# Range of a simple formula for edge states in zigzag graphene ribbons

In a zigzag graphene ribbon, electrons can occupy states that are concentrated at the two edges and fade towards the middle. Their overlap across the ribbon sets the lowest positive energy level, estimated by $E \approx t\,x^N(1-x^2)$. Here $N$ is the number of zigzag chains, $t$ the hopping energy between neighbouring atoms, and $x = 2\cos(k/2)$, with $k$ the wave number along the ribbon times its period. We compared this estimate with the full tight-binding matrix. Where a curve in Fig. 1b runs below the dashed line, the error is under 1 %: from $k \approx 2.74$ towards $\pi$ for three chains, and already from $k \approx 2.47$ for seven.

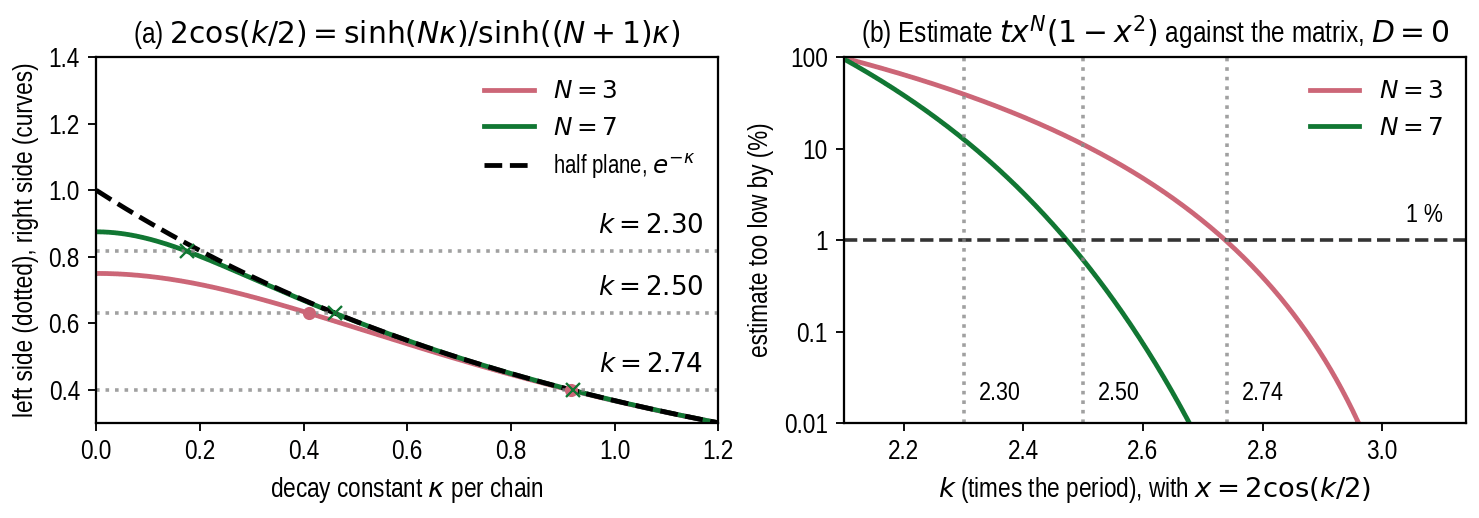

**Figure 1.** (a) Condition for an edge state that decays by $\kappa$ per chain. Crossings of the dotted lines with the coloured curves are solutions; the dashed curve is for graphene with a single edge. (b) Shortfall of the estimate relative to the matrix, with equal potential on all atoms ($D = 0$).

The two limits share a cause. The formula borrows its decay from a single edge, where the amplitude shrinks by a factor $x$ per chain. On the $k = 2.50$ line in Fig. 1a, the salmon dot lies left of the dashed curve: the state in the narrow ribbon decays more slowly, so its edges overlap more and the true level is higher. At the 1 % limits, $x^N$ is $0.40^3 \approx 0.06$ and $0.66^7 \approx 0.05$. For these two widths, then, the formula is good to 1 % once $x^N$ is below about 0.05.

The $k = 2.30$ line meets only one of the coloured curves. The other ribbon has no edge state there, yet the formula still returns an energy; Fig. 1b shows how far off it is. These percentages test the formula against the model, which omits interactions between electrons; in real ribbons these can outweigh so small an overlap.

Timing: a run of the calculation behind this took under 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
